# Reducible and loop-after-loop parts of the two-loop self-energy

## Definitions and result

An electron bound to an infinitely heavy point nucleus has the Dirac Hamiltonian $h=\boldsymbol\alpha\cdot\mathbf p+\beta m-Z\alpha/r$, with eigenstates $|n\rangle$ and energies $\varepsilon_n$. We use $\hbar=c=1$, $e^2=4\pi\alpha$, the metric $(+,-,-,-)$ and the Feynman gauge. Binding is kept to all orders in $Z\alpha$, and diagrams with closed electron loops are left out. The reference state $a$ is the $2s$ state of hydrogen-like tungsten. The electron propagator is

$$G_0(E)=\sum_n\frac{|n\rangle\langle n|}{E-\varepsilon_n(1-i0)},$$

where the sum includes both continua. The photon has a small mass $\mu$, so that $\omega_k=\sqrt{k^2+\mu^2}$, and an ultraviolet regulator that respects the Ward identity is understood. With $\alpha^\rho=(1,\boldsymbol\alpha)$, define

$$V^\rho_{\mathbf k}=\alpha^\rho e^{i\mathbf k\cdot\mathbf r},\qquad \int_k\equiv-ie^2\int\frac{d\omega\,d^3k}{(2\pi)^4}\,\frac{1}{\omega^2-\omega_k^2+i0}.$$

The one-loop, nested and overlapping self-energy operators, each with its mass counterterm, are

$$\Sigma(E)=\int_k V_{\rho,\mathbf k}\,G_0(E-\omega)\,V^\rho_{-\mathbf k}-\beta\,\delta m_1,\tag{1}$$

$$\Sigma^{\rm N}(E)=\int_k V_{\rho,\mathbf k}\,G_0(E-\omega)\,\Sigma(E-\omega)\,G_0(E-\omega)\,V^\rho_{-\mathbf k}-\beta\,\delta m_{\rm N},\tag{2}$$

$$\Sigma^{\rm O}(E)=\int_k\int_{k'}V_{\rho,\mathbf k}\,G_0(E-\omega)\,V_{\sigma,\mathbf k'}\,G_0(E-\omega-\omega')\,V^\rho_{-\mathbf k}\,G_0(E-\omega')\,V^\sigma_{-\mathbf k'}-\beta\,\delta m_{\rm O}.\tag{3}$$

Matrix elements without an argument are taken at $E=\varepsilon_a$, and $\Sigma'=d\Sigma/dE$. Giving each vertex a counting factor $\lambda$, we write the energy shift as $\Delta E=\lambda^2\Delta E_1+\lambda^4\Delta E_2+\dots$ We shall show that $\Delta E_1=\Sigma_{aa}$ and

$$\boxed{\Delta E_2=\sum_{n\ne a}\frac{\Sigma_{an}\Sigma_{na}}{\varepsilon_a-\varepsilon_n}+\Sigma_{aa}\Sigma'_{aa}+\Sigma^{\rm N}_{aa}+\Sigma^{\rm O}_{aa}.}\tag{4}$$

The first term is the **loop-after-loop** part $\Delta E_{\rm LAL}$ and the second is the **reducible** part $\Delta E_{\rm red}$. Both come from the chain diagram, in which two one-loop insertions follow each other on the electron line.

The operators (1)–(3) conserve angular momentum and parity. The sum in (4) therefore runs over $s_{1/2}$ states with the magnetic quantum number of $a$. The degenerate $2p_{1/2}$ level drops out, and no denominator vanishes. Because $2s$ lies above the threshold for $1s$ plus a photon, the operators are taken at $E+i0$ and are not Hermitian. The level shift is $\operatorname{Re}\Delta E$ and the width is $-2\operatorname{Im}\Delta E$.

## First derivation: the pole of the Green function

Let $M(E)=\lambda^2\Sigma+\lambda^4(\Sigma^{\rm N}+\Sigma^{\rm O})+\dots$ be the sum of the diagrams that cannot be divided by cutting one electron line. Summing chains of these gives the Dyson equation $G=G_0+G_0MG$, or

$$[E-h-M(E)]\,G(E)=1.$$

Apply this to $|a\rangle$ and write $G|a\rangle=g|a\rangle+|\chi\rangle$, where $g=G_{aa}$ and $|\chi\rangle$ is orthogonal to $|a\rangle$. Let $Q$ project on the other states with the symmetry of $a$. The components along $a$ and in the $Q$ space are

$$(E-\varepsilon_a-M_{aa})\,g-\langle a|M|\chi\rangle=1,\qquad Q(E-h-M)Q\,|\chi\rangle=g\,QM|a\rangle .$$

Near $\varepsilon_a$ the operator $Q(E-h)Q$ is invertible, so the second equation can be solved for $|\chi\rangle$ order by order in $\lambda$. Inserting the solution in the first gives

$$\frac1{g(E)}=E-\varepsilon_a-M_{aa}(E)-\langle a|MQ\,[Q(E-h-M)Q]^{-1}QM|a\rangle .\tag{5}$$

The perturbed level is the pole of $g$, that is, the zero of (5). At $\lambda=0$ this zero is simple and lies at $\varepsilon_a$, so the implicit function theorem continues it uniquely to a series in $\lambda^2$.

The last term of (5) starts at order $\lambda^4$. To this order we may drop $M$ inside the inverse and set $E=\varepsilon_a$ there, which turns the inverse into $\sum_{n\ne a}|n\rangle\langle n|/(\varepsilon_a-\varepsilon_n)$. The two-loop part of $M_{aa}$ may likewise be taken at $\varepsilon_a$. The pole condition becomes

$$\Delta E=\lambda^2\Sigma_{aa}(\varepsilon_a+\Delta E)+\lambda^4\left(\Delta E_{\rm LAL}+\Sigma^{\rm N}_{aa}+\Sigma^{\rm O}_{aa}\right)+O(\lambda^6).$$

The first term on the right still contains the unknown shift. Its Taylor expansion is

$$\lambda^2\Sigma_{aa}(\varepsilon_a+\Delta E)=\lambda^2\Sigma_{aa}+\lambda^4\,\Delta E_1\,\Sigma'_{aa}+O(\lambda^6).$$

Order $\lambda^2$ gives $\Delta E_1=\Sigma_{aa}$, and order $\lambda^4$ then gives (4).

Differentiating (5) shows that the residue of $g$ is $1+\lambda^2\Sigma'_{aa}+O(\lambda^4)$. The reducible part is thus the one-loop shift multiplied by the one-loop change of the residue.

## Second derivation: the adiabatic S-matrix

Now multiply each vertex at time $t$ by $\lambda e^{-\eta|t|}$. A counterterm receives this factor once for every vertex of the diagram that it renormalises. The Gell-Mann–Low–Sucher formula for a state that is nondegenerate within its symmetry class reads

$$\Delta E=\lim_{\eta\to0}\frac{i\eta}{2}\,\lambda\frac{\partial}{\partial\lambda}\ln\langle a|S_\eta|a\rangle .$$

With $\langle a|S_\eta|a\rangle=1+\lambda^2S_2+\lambda^4S_4+\dots$, the logarithm is $\lambda^2S_2+\lambda^4(S_4-\tfrac12S_2^2)+\dots$, and hence

$$\Delta E_1=\lim_{\eta\to0}i\eta S_2,\qquad \Delta E_2=\lim_{\eta\to0}i\eta\,(2S_4-S_2^2).\tag{6}$$

**One loop.** Introduce the time kernel by $\Sigma(E)=\int d\tau\,e^{iE\tau}\tilde\Sigma(\tau)$ and put $\sigma(\tau)=e^{i\varepsilon_a\tau}\tilde\Sigma_{aa}(\tau)$. Its moments are

$$\int\sigma\,d\tau=\Sigma_{aa},\qquad\int\tau\,\sigma\,d\tau=-i\Sigma'_{aa}.\tag{7}$$

A loop with vertices at $T\pm\tau/2$ carries the switching factor $w=e^{-\eta|T+\tau/2|-\eta|T-\tau/2|}$. Integration over $T$ gives

$$S_2=-i\int dT\,d\tau\;w\,\sigma(\tau)=-\frac i\eta\int d\tau\,(1+\eta|\tau|)\,e^{-\eta|\tau|}\sigma(\tau),$$

so that (6) yields $\Delta E_1=\Sigma_{aa}$.

**Two loops, terms of order $1/\eta$.** In the chain diagram, the line joining the loops carries $-i\theta(t)e^{-i\varepsilon_nt}$ for a positive-energy state and $+i\theta(-t)e^{-i\varepsilon_nt}$ for a negative-energy state. For $n\ne a$, multiplication by $e^{i\varepsilon_at}$ and damped integration over $t$ give $1/(\varepsilon_a-\varepsilon_n)$ in both cases. The integrals over the two loop durations give $\Sigma_{an}$ and $\Sigma_{na}$. In the nested and overlapping diagrams, the three relative-time integrals give $\Sigma^{\rm N}_{aa}$ and $\Sigma^{\rm O}_{aa}$.

In all these terms the relative-time integrals have limits as $\eta\to0$. To leading order the four switching factors can then be taken at one common time $T$, and $\int dT\,e^{-4\eta|T|}=1/(2\eta)$. Their contribution is

$$S_4^{\rm reg}\simeq-\frac{i}{2\eta}\left(\Delta E_{\rm LAL}+\Sigma^{\rm N}_{aa}+\Sigma^{\rm O}_{aa}\right).\tag{8}$$

**Two loops, the term $n=a$.** Here the joining line does not oscillate, and the amplitude grows as $1/\eta^2$. Give the loops centres $T_1,T_2$ and durations $\tau_1,\tau_2$, and set $D=T_1-T_2$ and $\bar\tau=(\tau_1+\tau_2)/2$. The joining line runs from $T_2+\tau_2/2$ to $T_1-\tau_1/2$, so

$$S_4^{a}=-\int dT_1\,dT_2\,d\tau_1\,d\tau_2\;w_1w_2\,\sigma(\tau_1)\sigma(\tau_2)\,\theta(D-\bar\tau).$$

The square $S_2^2$ is the same integral without the step function. Symmetrising $S_4^a$ in the two loops gives

$$2S_4^a-S_2^2=-\int dT_1\,dT_2\,d\tau_1\,d\tau_2\;w_1w_2\,\sigma(\tau_1)\sigma(\tau_2)\left[\theta(D-\bar\tau)+\theta(-D-\bar\tau)-1\right].$$

The bracket equals $-\operatorname{sgn}\bar\tau$ for $|D|<|\bar\tau|$ and vanishes for $|D|>|\bar\tau|$. Widely separated loops therefore cancel, and the $1/\eta^2$ term cancels with them. The integral of the bracket over $D$ is $-(\tau_1+\tau_2)$, and the common time again gives $1/(2\eta)$. By (7),

$$2S_4^a-S_2^2\simeq\frac1{2\eta}\int d\tau_1\,d\tau_2\,(\tau_1+\tau_2)\,\sigma(\tau_1)\sigma(\tau_2)=-\frac i\eta\,\Sigma_{aa}\Sigma'_{aa}.\tag{9}$$

Inserting (8) and (9) in (6) gives (4). On this route the reducible part arises from the nonzero duration of a loop: the time ordering along the chain makes it differ from a product of two independent loops.

## Cancellation of the divergences

**Ultraviolet.** Without electron loops, the Ward identity leaves the charge unrenormalised. Multiplicative renormalisability then states that

$$E-h-M=(1-\lambda^2B_1-\lambda^4B_2-\dots)(E-h-\lambda^2\Sigma_R-\lambda^4\Sigma_R^{(2)}-\dots),$$

with cutoff-dependent constants $B_1,B_2$ and ultraviolet-finite operators $\Sigma_R,\Sigma_R^{(2)}$. Comparing orders gives

$$\Sigma=B_1(E-h)+\Sigma_R,\qquad\Sigma^{\rm N}+\Sigma^{\rm O}=B_2(E-h)-B_1\Sigma_R+\Sigma_R^{(2)}.$$

Since $(\varepsilon_a-h)|a\rangle=0$, the elements $\Sigma_{aa}$, $\Sigma_{an}$ and $\Sigma_{na}$ are free of $B_1$, and so is $\Delta E_{\rm LAL}$. The derivative $\Sigma'_{aa}$ contains $B_1$, which puts $+B_1\Sigma_{aa}$ into the reducible part. The nested and overlapping diagrams together contain $-B_1\Sigma_{aa}$, and $B_2$ drops out. The sum (4) contains neither constant.

**Infrared.** At $\mu=0$ a soft photon has the measure $k\,dk$. A logarithmic divergence requires two electron denominators that vanish with $k$, hence intermediate states with $\varepsilon_n=\varepsilon_a$, and vertices that survive at $k=0$. From $\boldsymbol\alpha=i[h,\mathbf r]$ we have $\langle n|\boldsymbol\alpha|a\rangle=0$ for such states, while $\langle n|\alpha^0|a\rangle=\delta_{na}$. The divergence therefore comes from $n=a$ with charge vertices $\alpha^0$.

Define the form factor $f(k)=\langle a|e^{i\mathbf k\cdot\mathbf r}|a\rangle$, which is real and isotropic for $j=1/2$, and the measure

$$d\nu=\frac\alpha\pi\,\frac{k^2f^2(k)}{\omega_k}\,dk .$$

Closing the $\omega$ contour in (1) on the photon pole in the lower half-plane gives this reference-state part and its derivative:

$$\Sigma^{\rm ref}(\varepsilon_a-\xi)=\int\frac{d\nu}{\omega_k+\xi},\qquad J\equiv\frac{d\Sigma^{\rm ref}}{dE}\bigg|_{\varepsilon_a}=\int\frac{d\nu}{\omega_k^2}.\tag{10}$$

Split the last integral at any $\kappa\gg\mu$ and use $\int_0^\kappa k^2dk/\omega_k^3\to\ln(2\kappa/\mu)-1$. As $\mu\to0$,

$$J\simeq\frac\alpha\pi\ln\frac{k_a}{\mu},\qquad\ln\frac{k_a}{2\kappa}=-1+\int_0^\kappa\frac{f^2-1}{k}\,dk+\int_\kappa^\infty\frac{f^2}{k}\,dk.\tag{11}$$

The reducible part thus diverges as $\Sigma_{aa}J$. In the nested diagram (2), the photon pole with both outer propagators in the state $a$ gives $-\int d\nu\,\Sigma_{aa}(\varepsilon_a-\omega_k)/\omega_k^2$. The two add to

$$\int\frac{d\nu}{\omega_k^2}\left[\Sigma_{aa}(\varepsilon_a)-\Sigma_{aa}(\varepsilon_a-\omega_k)\right].$$

By (10), the bracket is of order $k\ln k$ at $\mu=0$, so the integral converges at small $k$. In the overlapping diagram (3), two soft photons give $dk\,dk'/(k+k')$, which is integrable, and a single soft photon meets a single vanishing denominator. The infrared divergence of the reducible part is therefore cancelled by the nested diagram alone.

## The $2s$ state of hydrogen-like tungsten

For $Z$ = 74 we have $Z\alpha$ = 0.5400 and $\gamma=\sqrt{1-(Z\alpha)^2}$ = 0.8417. The $s$ levels with $n_r=0,1,\dots$ radial quanta are $\varepsilon=m[1+(Z\alpha)^2/(n_r+\gamma)^2]^{-1/2}$. The denominators in $\Delta E_{\rm LAL}$ are 60.3 keV for $1s$ and, smallest in magnitude, −11.7 keV for $3s$.

Put $N=\sqrt{2(1+\gamma)}$ and $x=k_0r$, with $k_0=2Z\alpha m/N$ = 288 keV. The radial probability density of the Dirac $2s$ state is proportional to $x^{2\gamma}e^{-x}(c_0+c_1x+c_2x^2)$, where

$$c_0=N+2,\qquad c_1=-\frac{N+2}{N-1},\qquad c_2=\frac1{(N-1)^2}.$$

Averaging $\sin(kr)/(kr)$ over it, with $u=k/k_0$ and $p_l=2\gamma+l$, gives

$$f=\frac{\sum_{l=0}^2c_l\,\Gamma(p_l)\,(1+u^2)^{-p_l/2}\sin(p_l\arctan u)}{u\sum_{l=0}^2c_l\,\Gamma(p_l+1)}.$$

Equation (11) then yields $k_a$ = 45.5 keV.

The step from (10) to the logarithm (11) can be tested with this form factor: the figure shows both expressions for $J$, in units of $\alpha/\pi$, against the photon mass for the $2s$ state at $Z$ = 74. For $\mu\ll k_a$ they coincide, and $J$ grows without bound as $\mu$ decreases, which is the infrared divergence $\Sigma_{aa}J$ of the reducible part. They separate as $\mu$ approaches $k_a$, where the logarithm passes through zero while the full integral stays positive.

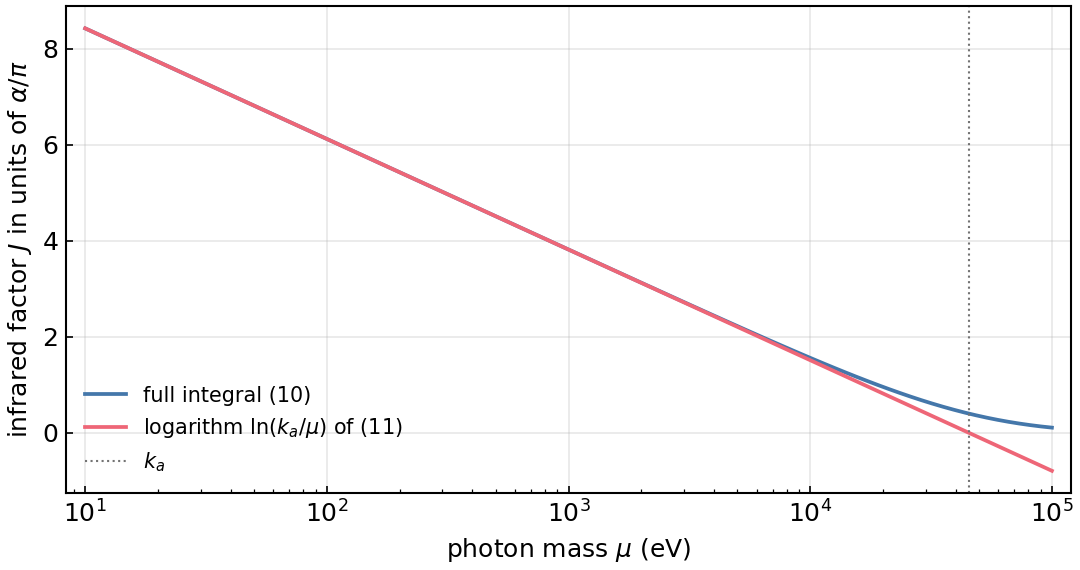

The relative signs of the last three terms in (4) can be checked on the terms in which every electron line is in the state $a$ and every vertex is a charge vertex, counterterms excluded. With $\omega=\omega_k$ and $\omega'=\omega_{k'}$, equations (1)–(3) give

$$E^{\rm ref}_{\rm red}=\iint\frac{d\nu\,d\nu'}{\omega^2\omega'},\qquad E^{\rm ref}_{\rm N}=-\iint\frac{d\nu\,d\nu'}{\omega^2(\omega+\omega')},\qquad E^{\rm ref}_{\rm O}=-\iint\frac{d\nu\,d\nu'}{\omega\omega'(\omega+\omega')}.$$

Their values for three photon masses, all in eV, are:

| $\mu$ | $\Sigma^{\rm ref}(\varepsilon_a)$ | $E^{\rm ref}_{\rm red}$ | $E^{\rm ref}_{\rm N}$ | $E^{\rm ref}_{\rm O}$ |
|---|---|---|---|---|
| 1000 | 167.8 | 1.488 | -1.062 | -0.427 |
| 100 | 171.1 | 2.432 | -1.950 | -0.482 |
| 10 | 171.4 | 3.353 | -2.862 | -0.491 |

As $\mu$ decreases, the reducible and nested entries grow logarithmically with opposite signs, and the overlapping entry approaches a finite limit. Over the common denominator $\omega^2\omega'(\omega+\omega')$, the three integrands have the numerator $(\omega+\omega')-\omega'-\omega=0$. These Feynman-gauge parts therefore cancel at every $\mu$, and $\Delta E_2$ is carried by the remaining terms of (4).

## What each route assumes

Both routes use the operators (1)–(3), a static nuclear potential, no electron loops, and a reference state that is isolated among the states of its symmetry. Both expand in $\alpha$ at fixed regulators and remove the regulators after the terms of (4) have been added.

**The pole route** uses the Dyson equation and identifies the level with a pole of $G_{aa}$. It requires $M(E)$, continued from the upper half-plane, to be analytic near $\varepsilon_a$. This needs $\mu>0$, because the branch point of (10) lies at $E=\varepsilon_a+\mu$. No switching of the interaction enters.

**The adiabatic route** takes the Gell-Mann–Low–Sucher formula order by order, with a complex shift for the decaying $2s$ state and with counterterms switched together with the vertices. It requires that the limit $\eta\to0$ can be taken in the damped relative-time integrals, including the first moment in (7). It uses neither a summed series nor a continuation in energy. This route also needs $\mu>0$: the kernel of (10) is $\sigma^{\rm ref}(\tau)=i\theta(\tau)\int d\nu\,e^{-i\omega_k\tau}$, which at $\mu=0$ falls as $-i\alpha/(\pi\tau^2)$. Its first moment then diverges logarithmically, with the coefficient that (7) and (11) require.